Notes: field-induced nucleation of a conducting needle in a GeSe selector, first fire and later switching

A constant voltage V sits across a selector film of thickness L, so the field before switching is E = V/L. I want three things: the barrier against forming a thin conducting needle, the mean delay before one forms, and the field at which that delay equals the pulse width.

1. Premises and conventions

(a) The insulating film is a linear dielectric with absolute permittivity ε. The new phase is a perfect conductor.

(b) The interface between the phases costs σ per area. Conversion to the conducting phase releases μ > 0 per volume.

(c) The nucleus is half of a slender prolate spheroid standing on one electrode, with base radius R, height h and h ≫ R. Replacing the film by the nucleus at the electrode contact costs no extra interface energy.

(d) The radius cannot fall below a minimum Rm, the smallest at which the needle still counts as a conducting phase. I write R = αR0, with the length R0 defined below.

(e) The needle is short compared with L, so I leave out its images in the counter-electrode.

(f) Crossing the barrier W is thermally activated with mean waiting time τ = τ0 exp(W/kT). The prefactor τ0 is independent of field, and growth beyond the barrier takes no time.

Free energies are counted from the film without a needle, at fixed electrode voltage. The work of the voltage source is included. ln is the natural logarithm.

2. The two scales W0 and R0

For a sphere of radius r without field, the free energy is

F(r) = 4πr²σ − (4π/3)r³μ.

Its derivative, 8πrσ − 4πr²μ, vanishes at r = 2σ/μ. It is positive below this radius and negative above it, so this is the maximum. Inserting it gives

R0 = 2σ/μ,  W0 = 16πσ³/(3μ²).

Solving these two for the material parameters gives

σ = 3W0/(4πR0²),  μ = 3W0/(2πR0³).

I use W0 and R0 as units of energy and length for the needle.

3. Interface and volume energy of the needle

At height z the needle has radius r(z) = R√(1 − z²/h²). To leading order in R/h the side area is

∫₀ʰ 2πr dz = 2πRh ∫₀¹ √(1 − v²) dv = π²Rh/2.

The volume is

∫₀ʰ πr² dz = πR²h ∫₀¹ (1 − v²) dv = 2πR²h/3.

Without field the needle therefore costs

π²Rhσ/2 − 2πR²hμ/3 = A h.

With σ and μ replaced by W0 and R0, and R = αR0, the coefficient is

A = (W0/R0) α (3π/8 − α) = (3π/8)(W0α/R0)(1 − b),  b = 8α/(3π).

For b < 1 the coefficient A is positive. The free energy at zero field then falls as the needle shortens, so a needle that keeps such a radius tends to shorten once the voltage is removed.

4. Electrostatic energy

At fixed voltage the field energy is QV/2 and the source contributes −QV, where Q is the electrode charge. The sum is −QV/2.

First I put a complete, neutral conducting spheroid far from both plates. Let p be the magnitude of its induced dipole moment, which lies along the field. By Green's reciprocity theorem it raises the electrode charge by p/L. The free energy thus changes by

−(p/L)V/2 = −pE/2.

To find p, I use the depolarisation factor n of an ellipsoid. A surface charge that corresponds to a uniform moment P per volume produces the uniform interior field −nP/ε. The total field inside a conductor is zero, so P = εE/n. The complete spheroid has volume 4πR²h/3, and

p = (4πR²h/3) εE/n.

For semi-axes h, R, R, with the field along h,

n = (hR²/2) ∫₀^∞ dq / [(q + h²)^(3/2) (q + R²)].

I set s = R/h and ξ = √(1 − s²), and substitute v = h/√(q + h²). This gives

n = s² ∫₀¹ v² dv/(1 − ξ²v²) = s² (artanh ξ − ξ)/ξ³.

Since artanh ξ = ln[(1 + ξ)/s], the limit of small s is

n → s²Λ,  Λ = ln(2h/R) − 1.

Now I return to the needle on the electrode. The midplane of the complete spheroid, perpendicular to the field, is an equipotential at the potential of the spheroid. I can replace it by a metal electrode without changing the fields on either side. Each side carries half of the energy, so the standing needle contributes

−(1/2)(1/2) pE = −(πR²h/3) εE²/n = −C h³/Λ,  C = πεE²/3.

The radius has cancelled except inside the logarithm. The gain grows as the cube of the height, divided by Λ.

5. Height and barrier

The full free energy is

F(h) = A h − C h³/Λ(h).

I keep the dependence of Λ on h. With dΛ/dh = 1/h,

dF/dh = A − C h² (3Λ − 1)/Λ².

The logarithmic derivative of h²(3Λ − 1)/Λ² with respect to h is

(1/h)[2 + 3/(3Λ − 1) − 2/Λ],

which is positive for Λ ≥ 1. The slope dF/dh therefore falls steadily in this range. If it is positive at Λ = 1, it passes through zero once, and F has one maximum there. From here on Λ is taken at that maximum:

h* = Λ √{A/[C(3Λ − 1)]}.

At this height C h*³/Λ = A h* Λ/(3Λ − 1). Subtracting it from A h* gives

W = A h* (2Λ − 1)/(3Λ − 1).

Inserting h* gives

W = A^(3/2) C^(−1/2) Λ(2Λ − 1)/(3Λ − 1)^(3/2).

6. Why the thinnest needle wins

I compare growth paths of constant R at the same field. Because ∂F/∂h = 0 at the top, the derivative of the barrier with respect to R equals ∂F/∂R at h*. Two terms contribute: A changes with R, and ∂Λ/∂R = −1/R. Using the condition for h* to remove C, I find

dW/dR = h* (A/R) [(1 − 2b)/(1 − b) − 1/(3Λ − 1)].

For b < 1/4 and Λ ≥ 1, the first term in the bracket exceeds 2/3 and the second is at most 1/2. The derivative is positive. Within this range the lowest barrier belongs to the smallest permitted radius, so I set R = Rm and α = Rm/R0.

7. The barrier in reduced form

I insert A and C into the last expression for W and collect the factors:

W = W0 α^(3/2) (1 − b)^(3/2) E0/E,

E0 = κ √[W0/(εR0³)],

κ = (3π/8)^(3/2) (3/π)^(1/2) Λ(2Λ − 1)/(3Λ − 1)^(3/2).

When α ≪ 1 the bracket (1 − b)^(3/2) tends to one, leaving

W = W0 α^(3/2) E0/E.

The field also enters κ through Λ. To see its effect I differentiate the barrier with respect to E. The height does not contribute, because F is stationary there. So dW/dE = −2C h*³/(ΛE), and division by W/E gives

d ln W/d ln E = −2Λ/(2Λ − 1).

The power tends to −1 for large Λ. This is the sense in which the barrier is inversely proportional to the field up to a logarithm.

The combination W0α/R0 equals 4πσRm/3. Hence

W = (4πσRm/3)^(3/2) (1 − b)^(3/2) κ/(√ε E).

The volume energy μ has dropped out except through b. For a fixed minimum radius, the interface energy sets the leading scale as σ^(3/2).

8. Delay and threshold field

Premise (f) turns the barrier into a mean delay:

τ = τ0 exp[W0 α^(3/2) (1 − b)^(3/2) E0/(E kT)].

I define the threshold field Eth for a pulse of width t > τ0 by τ(Eth) = t. Taking the logarithm gives W(Eth) = kT ln(t/τ0), and therefore

Eth = E0 α^(3/2) (1 − b)^(3/2) W0/[kT ln(t/τ0)].

For α ≪ 1 this becomes Eth = E0 α^(3/2) W0/[kT ln(t/τ0)]. Since W falls with field, a longer pulse has a lower threshold.

E0 contains Λ, so I first need the height at threshold. With u = h*/Rm and Λ = ln(2u) − 1, the barrier condition reads

u (2Λ − 1)/(3Λ − 1) = kT ln(t/τ0)/(A Rm).

No field appears here. The logarithmic derivative of the left side with respect to u is

(1/u){1 + 1/[(2Λ − 1)(3Λ − 1)]},

which is positive for Λ ≥ 1. There is thus at most one solution in this range. I solve for u, compute Λ and κ, and then obtain Eth.

9. Illustration: first fire and later switching of a model GeSe selector

The model film is 40 nm thick, at 300 K, and receives pulses of 100 ns. I assume a relative permittivity of 10, a prefactor τ0 = 0.1 ps, a minimum radius Rm = 0.3 nm and a volume energy μ = 6 × 10⁶ J/m³.

For the untouched film I assume σ = 0.01 J/m². I further assume that the first fire leaves a site where the interface energy is 0.007 J/m², with all other parameters unchanged. I also assume that the needle itself retracts after the pulse and that the altered site remains. The difference between the two states below follows from these assumptions.

Both states must reach the same barrier at threshold, because the pulse width and temperature are the same:

W = kT ln(t/τ0) = 0.357 eV.

The steps of sections 2, 5, 7 and 8 give:

First fire
R0 = 3.33 nm, W0 = 2.90 eV, α = 0.0900
h* = 6.73 nm, Λ = 2.80, κ = 0.800
E0 = 0.301 V/nm
Eth = 0.0588 V/nm, threshold voltage EthL = 2.35 V

Later switching
R0 = 2.33 nm, W0 = 0.996 eV, α = 0.129
h* = 9.87 nm, Λ = 3.19, κ = 0.854
E0 = 0.322 V/nm
Eth = 0.0348 V/nm, threshold voltage EthL = 1.39 V

In both states b < 1/4 and Λ > 1, as section 6 requires, and h* is less than half the film thickness. The factor κ lies between 1/2 and 2, so E0 is of the order of √[W0/(εR0³)].

As a check on the slender form, I put the complete side area and depolarisation factor of the spheroid back into the first-fire free energy at the same h* and field. The result changes by less than one percent.

The threshold ratio, later switching to first fire, is 0.592. It is the product of three factors:

(σ later/σ first)^(3/2) = 0.586
ratio of (1 − b)^(3/2) = 0.947
ratio of κ = 1.07

The lower interface energy supplies the main reduction. The volume term lowers the ratio a little further, and the logarithm raises it.

The same barrier gives the delay if I apply the later threshold voltage, 1.39 V, to an untouched film. I keep the first-fire value of A, set E to the later Eth, and solve dF/dh = 0 again. The critical height becomes 12.4 nm, still less than half the film thickness, and the barrier becomes 0.667 eV. The mean delay is then

τ = τ0 exp(W/kT) = 15.9 ms,

compared with 100 ns at the site left by the first fire. In this model, a voltage that switches the fired cell within its pulse leaves the untouched cell waiting 1.6 × 10⁵ times longer on average. Raising the voltage to 2.35 V brings the mean delay of the first fire down to the pulse width.

First fire needs a higher voltage than later switching at every pulse width plotted. The curves give the threshold voltage EthL against t for σ = 0.01 J/m² and σ = 0.007 J/m², with the film thickness held at 40 nm, the temperature at 300 K and the other material parameters as above. The horizontal line at 1.39 V meets the later-switching curve at 100 ns and the first-fire curve at 15.9 ms, the two mean delays at that voltage.

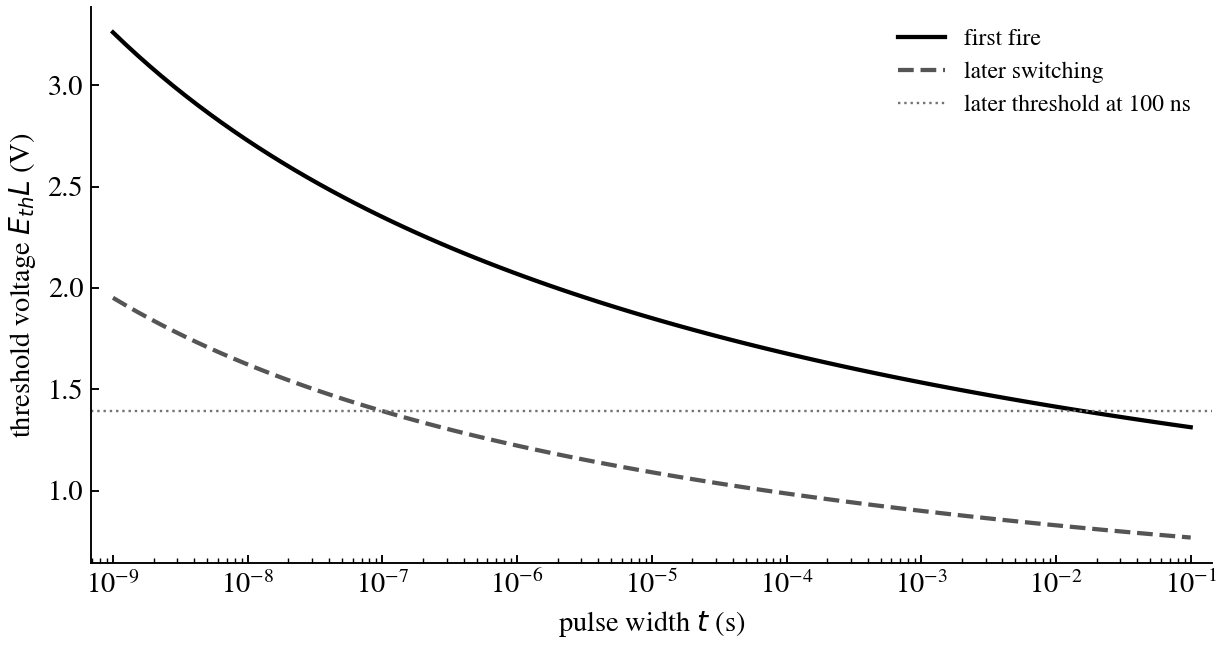

